# Screw dislocation beneath a coated surface: layer modulus and thickness from the image force

A screw dislocation in a coated crystal is attracted by the free surface and, if the coating is stiffer than the crystal, repelled by the interface. The two effects balance at one stable standoff depth. The force on the dislocation at two or more depths determines both the shear modulus and the thickness of the coating.

## Premises and notation

A silicon crystal fills the half-space $y>0$ below a (001) interface. The depth $y$ runs along $[00\bar1]$, $x$ along $[1\bar10]$ and $z$ along $[110]$, which makes a right-handed frame. A thin SiC layer occupies $-h<y<0$. The results hold under three premises.

1. Both media are linearly elastic and unbounded along $x$ and $z$. The crystal is cubic, with stiffnesses $C_{11}$, $C_{12}$ and $C_{44}$. The layer is modelled as isotropic, with unknown shear modulus $\mu_\ell>0$ and unknown thickness $h$.
2. Displacement and traction are continuous at the interface $y=0$. The outer surface $y=-h$ is free of traction.
3. A straight screw dislocation lies along $z$ at $x=0$, $y=d$, with a Burgers vector of length $b$. Its core is treated as a line. There is no other load and no lattice friction.

The depth $d$ is measured from the interface. The force $F$ is taken per unit length of line and is positive when it points away from the surface. The crystal enters through

$$C'=\frac{C_{11}-C_{12}}{2},\qquad \mu=\sqrt{C'C_{44}},\qquad \lambda=\sqrt{\frac{C'}{C_{44}}},\qquad A=\frac{\mu b^2}{4\pi},$$

and the layer through

$$\gamma=\frac{\mu_\ell}{\mu},\qquad K=\frac{\mu_\ell-\mu}{\mu_\ell+\mu}=\frac{\gamma-1}{\gamma+1},\qquad H=\frac{h}{\lambda}.$$

For an isotropic crystal $\lambda=1$, the effective thickness $H$ equals $h$, and $\mu$ is the shear modulus.

## Results

**I. Force.** The force is normal to the surface and equals

$$F(d)=A\left[\frac{K}{d}-(1-K^2)\sum_{n=1}^{\infty}\frac{K^{n-1}}{d+nH}\right].\tag{1}$$

**II. Standoff.** If $\gamma\le1$, the dislocation is drawn towards the surface from every depth. If $\gamma>1$, the force has a single zero $d_0$, and this equilibrium is stable.

**III. Uniqueness.** For known $A$ and $\lambda$, two different pairs $(\mu_\ell,h)$ give force curves that meet at no more than one depth. Error-free forces at two depths therefore fix both parameters.

**IV. Sensitivities.** Define

$$a=\frac{\partial F}{\partial\ln\gamma},\qquad c=\frac{\partial F}{\partial\ln H},\qquad r=\frac{c}{a}.$$

Both $a$ and $c$ are positive, and $r$ rises strictly from 0 to 1 as $d$ goes from 0 to infinity. The slope of the force curve is

$$F'(d)=-\frac{F+c}{d}.\tag{2}$$

**V. Errors.** Let readings $F_i$ at $N\ge2$ distinct depths $d_i$ carry errors $e_i$, and let $\gamma$ and $H$ minimise $\sum_i[F_i-F(d_i)]^2$. With $a_i=a(d_i)$ and $r_i=r(d_i)$, put

$$W=\sum_i a_i^2,\qquad \bar r=\frac1W\sum_i a_i^2r_i,\qquad V=\frac1W\sum_i a_i^2(r_i-\bar r)^2.$$

Write $p=\delta\ln\gamma$ and $q=\delta\ln H$ for the errors of the fit, inferred minus true. At fixed crystal stiffnesses these are the relative errors of $\mu_\ell$ and $h$. To first order in the $e_i$,

$$q=\frac{1}{WV}\sum_i a_i(r_i-\bar r)\,e_i,\qquad p=\frac1W\sum_i a_ie_i-\bar r\,q.\tag{3}$$

If the errors are independent, with zero mean and standard deviation $\sigma$, then for any constant $\rho$

$$\operatorname{Var}q=\frac{\sigma^2}{WV},\qquad \operatorname{Var}(p+\rho q)=\frac{\sigma^2}{W}\left[1+\frac{(\rho-\bar r)^2}{V}\right],\tag{4}$$

and the correlation coefficient of $p$ and $q$ is $-\bar r/\sqrt{\bar r^2+V}$. With $r_0=r(d_0)$, the error of the inferred standoff depth is

$$\frac{\delta d_0}{d_0}=q+\frac{p}{r_0}.\tag{5}$$

## The inverse problem

### Data

The readings below were made for this exercise and rounded as data are. They stand for the output of a relaxation calculation in which the core is held at a prescribed depth and the force on it is recorded.

| Depth $d_i$ (nm) | Force $F_i$ (mN/m) |
|---|---|
| 2.5 | 83.4 |
| 5 | 18.7 |
| 10 | −5.6 |
| 20 | −11.9 |
| 40 | −9.7 |

Each reading has an independent error of standard deviation $\sigma$ = 0.3 mN/m, rounding included. The Burgers vector has the assumed length $b$ = 0.38 nm. The exercise also assigns two calibration uncertainties, independent of each other and of the reading errors: 1 % in $b$, and 0.05 nm in the common origin of the depths. The task is to find $\mu_\ell$, $h$ and $d_0$ with their uncertainties.

For silicon the compiled values (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They are held fixed and give $\mu$ = 63.6 GPa, $\lambda$ = 0.800 and $A$ = 7.31 × 10⁻¹⁰ N.

### Inference

The readings change sign between 5 nm and 10 nm. By Result II the layer is therefore stiffer than the crystal, and the standoff lies between these depths.

The fit uses Eq. (1) and its derivatives. Since $\partial K/\partial\ln\gamma=(1-K^2)/2$, these are

$$a=A\,\frac{1-K^2}{2}\left[\frac1d+\sum_{n=1}^{\infty}\frac{(n+1)K^n-(n-1)K^{n-2}}{d+nH}\right],$$

$$c=A(1-K^2)\sum_{n=1}^{\infty}\frac{nHK^{n-1}}{(d+nH)^2}.$$

Equation (3) solves the linearised least-squares problem, so it also supplies a Gauss–Newton step. Insert the residuals $F_i-F(d_i)$ of a trial pair in place of the $e_i$, multiply $\gamma$ by $e^p$ and $H$ by $e^q$, and repeat. With $\chi^2=\sum_i[F_i-F(d_i)]^2/\sigma^2$, the steps run as follows.

| Step | $\gamma$ | $H$ (nm) | $\chi^2$ |
|---|---|---|---|
| trial | 2.5 | 12 | 2140 |
| 1 | 2.988 | 9.927 | 17.6 |
| 2 | 3.027 | 9.840 | 3.09 |
| 3 | 3.027 | 9.840 | 3.09 |

A further step changes $\ln\gamma$ and $\ln H$ by less than 0.001. The final $\chi^2$ is to be compared with the value $N-2=3$ expected from the reading errors. The fitted pair gives $K$ = 0.503 and

- $\mu_\ell=\gamma\mu$ = 192 GPa,
- $h=\lambda H$ = 7.87 nm,
- $d_0$ = 7.79 nm, the zero of Eq. (1).

By Eq. (2), the restoring force per unit length and unit displacement at the standoff is $-F'(d_0)=c(d_0)/d_0$ = 3.79 MPa. These values belong to the made-up readings and the isotropic model layer, and are not measured properties of SiC.

The fitted force follows the five readings, falling steeply through zero at $d_0$ = 7.79 nm and staying negative at greater depths. The plot shows Eq. (1) for $\gamma$ = 3.027 and $H$ = 9.840 nm, together with its two parts: the repulsion $AK/d$ from the interface, and the series, which is the attraction due to the free surface. The repulsion prevails at depths less than $d_0$ and the attraction beyond it, so the dislocation is pushed towards the standoff from either side.

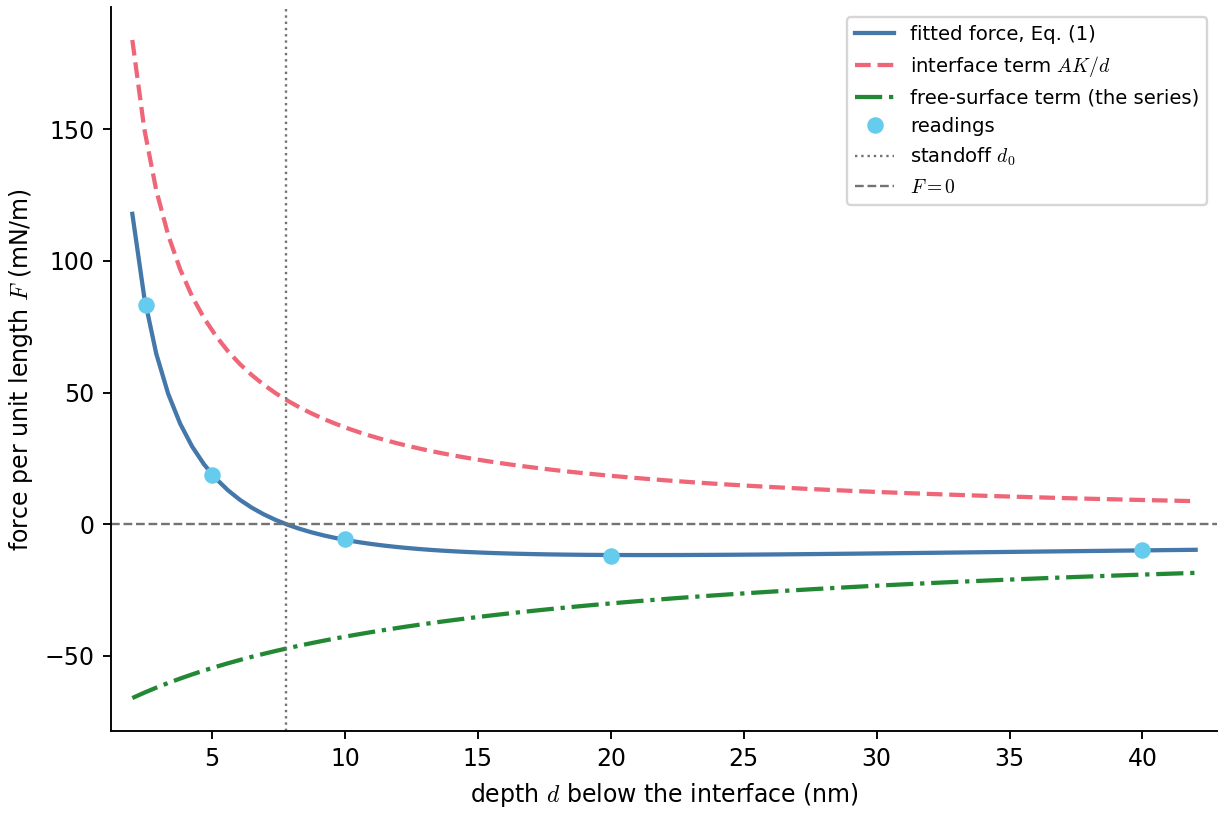

### Reading errors

At the fitted parameters the forces and sensitivities are as follows.

| $d_i$ (nm) | $F(d_i)$ (mN/m) | Residual (mN/m) | $a_i$ (mN/m) | $r_i$ |
|---|---|---|---|---|
| 2.5 | 83.34 | 0.06 | 118 | 0.450 |
| 5 | 18.95 | -0.25 | 60.3 | 0.648 |
| 10 | -5.93 | 0.33 | 29.8 | 0.818 |
| 20 | -11.69 | -0.21 | 13.6 | 0.922 |
| 40 | -9.94 | 0.24 | 5.54 | 0.971 |

Hence $\sqrt W$ = 136 mN/m, $\bar r$ = 0.512 and $\sqrt V$ = 0.114. Equation (4) gives standard deviations of 1.0 % for $\mu_\ell$ (take $\rho=0$) and 1.9 % for $h$. Their correlation coefficient is −0.976: a stiffer, thinner layer fits almost as well. Among the products $\gamma H^\rho$, the best determined has $\rho=\bar r$, with a standard deviation of 0.22 %. For the standoff, $r_0$ = 0.763, and Eqs. (4) and (5) give 0.70 %.

The shallow readings are what separates modulus from thickness. If the two shallowest are dropped and the sensitivities are kept at their fitted values, $\sqrt V$ falls to 0.0449. The first-order standard deviations then become 17 % for $\mu_\ell$ and 20 % for $h$, while that of the product $\mu_\ell h$ (take $\rho=1$) is 3.3 %.

### Calibration errors

A calibration error shifts all readings in a known pattern, and Eq. (3) converts the pattern into parameter errors. If the true Burgers vector is $b(1+\eta)$, every force is multiplied by $(1+\eta)^2$. If the true depths are $d_i+\Delta$, every force is read at a displaced point of the curve. To first order, with Eq. (2), the two patterns are

$$e_i=2\eta F(d_i)\qquad\text{and}\qquad e_i=-\Delta\,\frac{F(d_i)+c(d_i)}{d_i}.$$

The table gives the signed errors for positive $\eta$ and $\Delta$ of one standard uncertainty. The three sources are independent, so they add in quadrature.

| Source | $\mu_\ell$ (%) | $h$ (%) | $d_0$ (%) |
|---|---|---|---|
| Readings, standard deviation | 1.0 | 1.9 | 0.70 |
| Burgers vector, $\eta$ = 1 % | 3.7 | -4.9 | -0.14 |
| Depth origin, $\Delta$ = 0.05 nm | -4.9 | 5.9 | -0.58 |
| Total | 6.2 | 7.9 | 0.92 |

The answer is $\mu_\ell$ = (192 ± 12) GPa, $h$ = (7.9 ± 0.6) nm and $d_0$ = (7.79 ± 0.07) nm.

For both layer parameters, each calibration error exceeds the reading error. In each calibration row $p$ and $q$ have opposite signs and partly cancel in Eq. (5). The total relative uncertainty of the standoff is less than a third of that of either layer parameter.

## Proofs

### I. The force

The plane normal to $z$ is a mirror plane of the cubic stiffness tensor. A displacement $w(x,y)$ along $z$ therefore produces no stresses other than $\sigma_{xz}$ and $\sigma_{yz}$. In the cube axes its nonzero strains are $\varepsilon_{11}=-\varepsilon_{22}=\partial_xw/2$ and $\varepsilon_{13}=\varepsilon_{23}=-\partial_yw/(2\sqrt2)$. The energy density is then $\tfrac12[C'(\partial_xw)^2+C_{44}(\partial_yw)^2]$, so that in the crystal

$$\sigma_{xz}=C'\partial_xw,\qquad \sigma_{yz}=C_{44}\partial_yw,\qquad C'\partial_x^2w+C_{44}\partial_y^2w=0.$$

The last equation is Laplace's equation in the coordinates $x$ and $\lambda y$. In the layer, $w$ obeys Laplace's equation in $x$ and $y$.

Let $w$ increase by $b$ on a circuit of the core in the positive sense about $z$, and place the cut below the core. In an unbounded crystal the displacement for $y<d$ is

$$w_0=\frac{b}{2\pi}\arctan\frac{x}{\lambda(d-y)}=\frac{b}{2\pi}\int_0^\infty e^{-\lambda k(d-y)}\,\frac{\sin kx}{k}\,dk.$$

Add a reflected field that decays into the crystal, and choose a field in the layer whose normal derivative vanishes at $y=-h$:

$$w=w_0-\frac{b}{2\pi}\int_0^\infty R\,e^{-\lambda k(d+y)}\,\frac{\sin kx}{k}\,dk\qquad(y>0),$$

$$w=\frac{b}{2\pi}\int_0^\infty B\cosh[k(y+h)]\,e^{-\lambda kd}\,\frac{\sin kx}{k}\,dk\qquad(-h<y<0).$$

Since $\lambda C_{44}=\mu$, continuity of displacement and traction at $y=0$ requires

$$1-R=B\cosh kh,\qquad 1+R=\gamma B\sinh kh.$$

Eliminate $B$ and put $s=2\lambda k$, so that $kh=sH/2$:

$$R(s)=\frac{\gamma\tanh(sH/2)-1}{\gamma\tanh(sH/2)+1}=\frac{K-e^{-sH}}{1-Ke^{-sH}}.\tag{6}$$

The Peach–Koehler force has the components $b\sigma_{yz}$ along $x$ and $-b\sigma_{xz}$ along $y$, with the stresses of the reflected field taken at the core. The first vanishes because $\sin kx=0$ there. The second, with $C'=\lambda\mu$, is

$$F=\frac{C'b^2}{2\pi}\int_0^\infty R\,e^{-2\lambda kd}\,dk=A\int_0^\infty R(s)\,e^{-sd}\,ds.\tag{7}$$

Because $|K|<1$, the geometric expansion

$$R=K-(1-K^2)\sum_{n=1}^\infty K^{n-1}e^{-nsH}$$

converges uniformly in $s$. Integrating it term by term in Eq. (7) gives Eq. (1).

### A lemma on zeros

Let $\varphi(s)$ be bounded and continuous, negative for $0<s<s_*$ and positive for $s>s_*$. Put $G(d)=\int_0^\infty\varphi(s)e^{-sd}\,ds$ for $d>0$. Then

$$\frac{\partial}{\partial d}\left[e^{s_*d}G\right]=-\int_0^\infty(s-s_*)\,\varphi(s)\,e^{-(s-s_*)d}\,ds<0.$$

Thus $G$ has at most one zero, and $G'<0$ at that zero. Replacing $\varphi$ by $-\varphi$ shows that the opposite order of signs also allows at most one zero. If $\varphi$ keeps one sign, $G$ has none.

### II. The standoff

By Eq. (6), $R$ rises strictly from $-1$ at $s=0$ towards $K$ as $s\to\infty$. For $\gamma\le1$ it is negative throughout, and Eq. (7) gives $F<0$ at every depth.

For $\gamma>1$ it changes sign once, at $s_*=H^{-1}\ln(1/K)$. The substitution $t=sd$ gives

$$\frac{Fd}{A}=\int_0^\infty R(t/d)\,e^{-t}\,dt.$$

By dominated convergence this tends to $K>0$ as $d\to0$ and to $-1$ as $d\to\infty$. A zero $d_0$ therefore exists. By the lemma it is the sole zero and $F'(d_0)<0$, so a dislocation displaced in either direction is pushed back.

### III. Uniqueness

Take two different pairs $(\gamma,H)$ and $(\tilde\gamma,\tilde H)$. Since $R$ is an increasing function of $\gamma\tanh(sH/2)$, the difference $R-\tilde R$ has the sign of

$$L(s)=\ln[\gamma\tanh(sH/2)]-\ln[\tilde\gamma\tanh(s\tilde H/2)].$$

Differentiation gives

$$s\,L'(s)=g(sH)-g(s\tilde H),\qquad g(u)=\frac{u}{\sinh u}.$$

The function $g$ decreases strictly from 1 to 0, because its reciprocal is a power series in $u^2$ with positive coefficients. If $H\ne\tilde H$, then $L$ is strictly monotonic and changes sign at most once. If $H=\tilde H$, then $L$ is a nonzero constant. In both cases the lemma, applied to $\varphi=R-\tilde R$, allows the two force curves at most one common point.

### IV. The sensitivities

Put $P(s)=(1-R^2)/2$, which is positive for $s>0$. Equation (6) gives $\partial R/\partial\ln\gamma=P$ and $\partial R/\partial\ln H=P\,g(sH)$. Hence

$$a=A\int_0^\infty P\,e^{-sd}\,ds,\qquad c=A\int_0^\infty P\,g(sH)\,e^{-sd}\,ds,$$

and both are positive. Their ratio is the mean $r=\langle g\rangle$ under a normalised weight proportional to $Pe^{-sd}$, so $0<r<1$. Its derivative is

$$\frac{\partial r}{\partial d}=-\left(\langle sg\rangle-\langle s\rangle\langle g\rangle\right).$$

The bracket is half the mean of $(s-s')[g(sH)-g(s'H)]$ over two independent values $s$ and $s'$. It is negative because $g$ decreases, so $r$ increases with depth.

As $d\to0$, $a$ diverges as $A(1-K^2)/(2d)$ while $c$ stays finite, and $r\to0$. For large $d$, note that $P$ and $1+R$ are both bounded by $\gamma sH$ and both approach it as $s\to0$. Therefore $a$ and $c$ both approach $A\gamma H/d^2$, so $r\to1$, and

$$F=-\frac Ad+\frac{A\gamma H}{d^2}+o(d^{-2}).$$

The leading trace of the layer in a deep reading is thus the product $\gamma H$, which is proportional to $\mu_\ell h$.

Finally, Eq. (1) is homogeneous of degree $-1$ in $d$ and $H$ together. Euler's theorem gives $d\,F'+c=-F$, which is Eq. (2).

### V. The errors

To first order, changing the parameters by $p$ and $q$ changes the model force at $d_i$ by $a_i(p+r_iq)$. With $m=p+\bar rq$, the fit minimises

$$\sum_i\left[e_i-a_im-a_i(r_i-\bar r)\,q\right]^2.$$

By the definition of $\bar r$, the vectors with components $a_i$ and $a_i(r_i-\bar r)$ are orthogonal. Their squared lengths are $W$ and $WV$. Distinct depths have distinct $r_i$ by Result IV, so $V>0$. Projecting the error vector on each of the two gives

$$m=\frac1W\sum_ia_ie_i,\qquad q=\frac1{WV}\sum_ia_i(r_i-\bar r)\,e_i,$$

which is Eq. (3).

For independent errors of equal variance, orthogonality makes $m$ and $q$ uncorrelated, with variances $\sigma^2/W$ and $\sigma^2/(WV)$. Writing $p+\rho q=m+(\rho-\bar r)q$ then gives Eq. (4). The covariance of $p=m-\bar rq$ with $q$ is $-\bar r\sigma^2/(WV)$, and division by the two standard deviations gives the stated correlation coefficient. The residuals are the projection of the error vector on the remaining $N-2$ dimensions, so the expected value of $\chi^2$ is $N-2$.

The standoff moves so that the force on it stays zero:

$$F'(d_0)\,\delta d_0+a(d_0)\,p+c(d_0)\,q=0.$$

At $d_0$, Eq. (2) reduces to $F'(d_0)=-c(d_0)/d_0$. Dividing by $c(d_0)$ gives Eq. (5). Since $0<r_0<1$, the standoff depth is proportional to the thickness of the layer and grows faster than in proportion to its shear modulus.